## Apparent activation energy and local pressure order in Lindemann fall-off

The decomposition of a precursor such as CH₃SiCl₃ in the gas above a growing SiC film is described here by a first-order rate coefficient $k_{\rm uni}$ that depends on temperature and on gas density. In the Lindemann model its apparent activation energy follows from the two limiting activation energies and one further number, the local pressure order $n$:

$$E_{[M]}=E_\infty-n\,(E_\infty-E_{\rm low}),\qquad E_p=E_{[M]}-nRT .$$

The first energy refers to heating at fixed total concentration $[M]$, the second to heating at fixed pressure $p$. Both are derived below.

### Premises and conventions

1. The reactant A is activated by collision with any gas molecule M, deactivated by collision, or converted to products from its activated state A*:

$$\mathrm{A+M}\underset{k_{-1}}{\overset{k_1}{\rightleftharpoons}}\mathrm{A^*+M},\qquad \mathrm{A^*}\xrightarrow{k_2}\text{products}.$$

2. The gas composition is fixed. The coefficients $k_1$, $k_{-1}$ and $k_2$ are then positive functions of temperature alone, and $[M]$ is the total molar concentration.
3. The concentration of A* obeys the steady-state condition $d[\mathrm{A^*}]/dt=0$.
4. Where pressure is used, the gas is ideal, so $p=[M]RT$.
5. The activation energy of any positive rate coefficient $k$ is the local logarithmic slope

$$E\equiv RT^2\,\frac{d\ln k}{dT}=-R\,\frac{d\ln k}{d(1/T)} .$$

For a coefficient that also depends on density, the quantity held fixed is written as a subscript. Inside a logarithm each quantity is divided by its unit, which does not affect the derivative. Activation energies may themselves vary with temperature unless a step states otherwise.

### The rate coefficient

The balance for the activated species is

$$k_1[\mathrm A][M]-k_{-1}[\mathrm{A^*}][M]-k_2[\mathrm{A^*}]=0 .$$

Solving for its concentration gives

$$[\mathrm{A^*}]=\frac{k_1[M]}{k_{-1}[M]+k_2}\,[\mathrm A].$$

Products form at the rate $k_2[\mathrm{A^*}]$. Writing this rate as $k_{\rm uni}[\mathrm A]$ defines

$$k_{\rm uni}=\frac{k_1k_2[M]}{k_{-1}[M]+k_2}.$$

The two density limits identify the limiting coefficients. As $[M]\to0$, the ratio $k_{\rm uni}/[M]$ tends to $k_1$. As $[M]\to\infty$, $k_{\rm uni}$ tends to $k_1k_2/k_{-1}$. Hence

$$k_0=k_1,\qquad k_\infty=\frac{k_1k_2}{k_{-1}} .$$

Here $k_0$ is a second-order coefficient and $k_\infty$ a first-order one. Multiplying the numerator and denominator of $k_{\rm uni}$ by $k_1/k_{-1}$ yields

$$k_{\rm uni}=\frac{k_0[M]\,k_\infty}{k_0[M]+k_\infty}.$$

The energies $E_{\rm low}$ and $E_\infty$ are the activation energies of $k_0$ and $k_\infty$. In particular, $E_{\rm low}$ belongs to $k_0$ and not to the product $k_0[M]$. This distinction matters when pressure is held fixed.

Since the logarithm of a product is a sum, the elementary steps give

$$E_{\rm low}=E_1,\qquad E_\infty=E_1+E_2-E_{-1},\qquad E_\infty-E_{\rm low}=E_2-E_{-1}.$$

The difference between the limiting energies is therefore the difference between the activation energies of the two fates of A*.

### The local pressure order

The local order in density is defined at fixed temperature:

$$n\equiv\left(\frac{\partial\ln k_{\rm uni}}{\partial\ln[M]}\right)_T .$$

Taking the logarithm of the rate coefficient separates its factors:

$$\ln k_{\rm uni}=\ln k_0+\ln[M]+\ln k_\infty-\ln\!\left(k_0[M]+k_\infty\right).$$

At fixed temperature, $k_0$ and $k_\infty$ are constant. Differentiation gives

$$n=1-\frac{k_0[M]}{k_0[M]+k_\infty}=\frac{k_\infty}{k_\infty+k_0[M]} .$$

All terms are positive, so $0<n<1$ at every finite, nonzero density. At fixed temperature, premise 4 gives $d\ln p=d\ln[M]$. The same $n$ is therefore the order of $k_{\rm uni}$ in pressure.

Substitution of the elementary coefficients gives a kinetic interpretation:

$$n=\frac{k_2}{k_2+k_{-1}[M]} .$$

This is the fraction of A* lost by reaction, with the remaining fraction $1-n$ lost by deactivation. The order of the overall reaction is $1+n$ when $[\mathrm A]$ and $[M]$ are varied in the same proportion, since the rate is $k_{\rm uni}[\mathrm A]$.

### Heating at fixed concentration

Now hold $[M]$ fixed and differentiate the logarithm with respect to temperature. By the definition of activation energy,

$$\frac{dk_0}{dT}=\frac{k_0E_{\rm low}}{RT^2},\qquad \frac{dk_\infty}{dT}=\frac{k_\infty E_\infty}{RT^2}.$$

The term $\ln[M]$ contributes nothing. Multiplying the remaining derivatives by $RT^2$ gives

$$E_{[M]}=E_{\rm low}+E_\infty-\frac{k_0[M]E_{\rm low}+k_\infty E_\infty}{k_0[M]+k_\infty}.$$

The weights in the last fraction are $1-n$ for $E_{\rm low}$ and $n$ for $E_\infty$. Therefore

$$E_{[M]}=E_{\rm low}+E_\infty-(1-n)E_{\rm low}-nE_\infty$$

and, after collecting terms,

$$E_{[M]}=nE_{\rm low}+(1-n)E_\infty=E_\infty-n(E_\infty-E_{\rm low}).$$

The apparent energy is a weighted mean of the limiting energies. Its weights are the same two fractions that describe the fate of A*. No Arrhenius form with constant parameters was needed: the relation connects local slopes at one temperature.

### Heating at fixed pressure

For a simultaneous change of temperature and density, the total differential is

$$d\ln k_{\rm uni}=\frac{E_{[M]}}{RT^2}\,dT+n\,d\ln[M].$$

At fixed pressure, $[M]=p/(RT)$ and hence

$$\left(\frac{\partial\ln[M]}{\partial T}\right)_p=-\frac1T .$$

Inserting this result and multiplying by $RT^2$ gives

$$E_p=E_{[M]}-nRT=E_\infty-n(E_\infty-E_{\rm low}+RT).$$

The extra term has a direct origin. Heating at fixed pressure dilutes the gas, and dilution lowers the rate coefficient in proportion to its density order.

The limits provide two checks. As $n\to0$, both apparent energies tend to $E_\infty$, since density no longer affects the rate coefficient. As $n\to1$, $E_{[M]}$ tends to $E_{\rm low}$ and $E_p$ tends to $E_{\rm low}-RT$. The latter is the activation energy of $k_0p/(RT)$, as required.

### Recovering the limiting energies

At one temperature, $E_\infty$, $E_{\rm low}$ and $RT$ are constants as pressure changes. The fixed-pressure result is then a straight line in $n$. Its intercept at $n=0$ is $E_\infty$, and its slope is $-(E_\infty-E_{\rm low}+RT)$. Two pairs $(n_a,E_{p,a})$ and $(n_b,E_{p,b})$ with different orders determine both limiting energies:

$$S=\frac{E_{p,b}-E_{p,a}}{n_b-n_a},\qquad E_\infty=E_{p,a}-n_aS,\qquad E_{\rm low}=E_\infty+S+RT .$$

If $E_{\rm low}$ is known separately, one pair suffices. Solving the fixed-pressure equation for $E_\infty$ gives

$$E_\infty=\frac{E_p+nRT-nE_{\rm low}}{1-n}.$$

### Curvature of the Arrhenius plot

Suppose now that $E_\infty$ and $E_{\rm low}$ are independent of temperature. With the reduced density $x=k_0[M]/k_\infty$, the order is $n=1/(1+x)$, and

$$\frac{dn}{d\ln x}=-\frac{x}{(1+x)^2}=-n(1-n).$$

Let $\Delta E=E_\infty-E_{\rm low}$. At fixed concentration, $d\ln x/dT=-\Delta E/(RT^2)$. At fixed pressure, the dilution term changes this to $-(\Delta E+RT)/(RT^2)$. The chain rule then gives

$$\left(\frac{\partial E_{[M]}}{\partial T}\right)_{[M]}=-\frac{n(1-n)(\Delta E)^2}{RT^2},$$

$$\left(\frac{\partial E_p}{\partial T}\right)_p=-\frac{n(1-n)(\Delta E+RT)^2}{RT^2}-nR .$$

The final term in the second equation comes from differentiating the explicit $RT$ in $E_p$. Its right-hand side is negative, so the fixed-pressure apparent energy falls on heating. The fixed-concentration energy also falls unless $\Delta E=0$, in which case it is constant.

### Extension to a broadened fall-off curve

The link between energy and order does not require the Lindemann expression for $n$. Let

$$k_{\rm uni}=k_\infty f(x,T),\qquad x=\frac{k_0[M]}{k_\infty},$$

where $f$ is positive and differentiable. At fixed temperature, $d\ln x=d\ln[M]$, so

$$n=\left(\frac{\partial\ln f}{\partial\ln x}\right)_T .$$

At fixed $[M]$, $RT^2\,d\ln x/dT=E_{\rm low}-E_\infty$. The chain rule gives

$$E_{[M]}=E_\infty-n(E_\infty-E_{\rm low})+RT^2\left(\frac{\partial\ln f}{\partial T}\right)_x .$$

If $f$ depends on $x$ alone, the last term vanishes and the original relation returns, with $n$ taken as the slope of the broadened curve. In either case, fixed pressure adds $-nRT$. For the Lindemann function $f=x/(1+x)$, the slope is again $n=1/(1+x)$.

### Numerical illustration: CH₃SiCl₃ decomposition

Consider a model gas of CH₃SiCl₃ in H₂ feeding SiC deposition at 1300 K and 10 kPa. The model contains one gas-phase channel, CH₃SiCl₃ → CH₃ + SiCl₃, with Lindemann fall-off. At this temperature the assumed limiting coefficients are $k_\infty$ = 8 s⁻¹ and $k_0$ = 12 m³ mol⁻¹ s⁻¹. The assumed, temperature-independent limiting energies are $E_\infty$ = 400 kJ/mol and $E_{\rm low}$ = 320 kJ/mol. The results below therefore belong to this model.

The ideal-gas law gives $[M]$ = 0.925 mol/m³. The reduced density is $x$ = 1.39, and the local order is $n=1/(1+x)$ = 0.419. The rate coefficient is $k_{\rm uni}$ = 4.65 s⁻¹.

At fixed concentration, the weighted mean gives $E_{[M]}$ = 366.5 kJ/mol. The dilution term is $nRT$ = 4.5 kJ/mol, so the fixed-pressure value is $E_p$ = 362.0 kJ/mol. Identifying this apparent energy with $E_\infty$ would underestimate the latter by 38.0 kJ/mol.

The same calculation at three pressures, all at 1300 K, gives:

| $p$ (kPa) | $n$ | $k_{\rm uni}$ (s⁻¹) | $E_{[M]}$ (kJ/mol) | $E_p$ (kJ/mol) |
|---:|---:|---:|---:|---:|
| 1 | 0.878 | 0.975 | 329.7 | 320.3 |
| 10 | 0.419 | 4.65 | 366.5 | 362.0 |
| 100 | 0.0672 | 7.46 | 394.6 | 393.9 |

As pressure rises, the order falls and both apparent energies move towards $E_\infty$.

The plot below shows both apparent energies against pressure at 1300 K, with the limiting coefficients and limiting energies of the model held fixed. At low pressure $E_{[M]}$ approaches $E_{\rm low}$, while $E_p$ approaches the lower value $E_{\rm low}-RT$. The gap between the curves is the dilution term $nRT$, which closes as both rise to $E_\infty$.

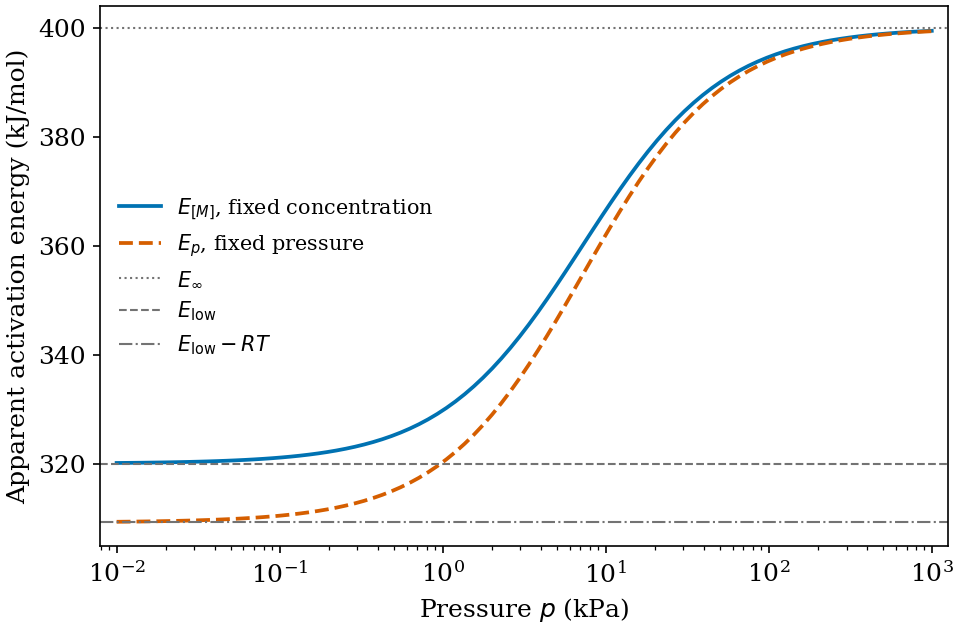

A finite temperature interval tests the local result at 10 kPa. The limiting coefficients are continued from the reference temperature $T_r$ = 1300 K by

$$k_i(T)=k_i(T_r)\exp\!\left[-\frac{E_i}{R}\left(\frac1T-\frac1{T_r}\right)\right],$$

where $i$ denotes either limit, with $E_i=E_{\rm low}$ for $k_0$ and $E_i=E_\infty$ for $k_\infty$. Evaluating $k_{\rm uni}$ at $T_a$ = 1250 K and $T_b$ = 1350 K, with $[M]=p/(RT)$ at each temperature, gives the two-point energy

$$E_{\rm fit}=R\,\frac{\ln[k_{\rm uni}(T_b)/k_{\rm uni}(T_a)]}{1/T_a-1/T_b}.$$

Its value is 362.2 kJ/mol, which agrees with the local $E_p$ to within one percent. The local energy changes with temperature at a rate of −146 J mol⁻¹ K⁻¹ at 1300 K. For this model, the Arrhenius slope measured at fixed pressure is thus the weighted mean of the limiting energies, reduced by the dilution term $nRT$.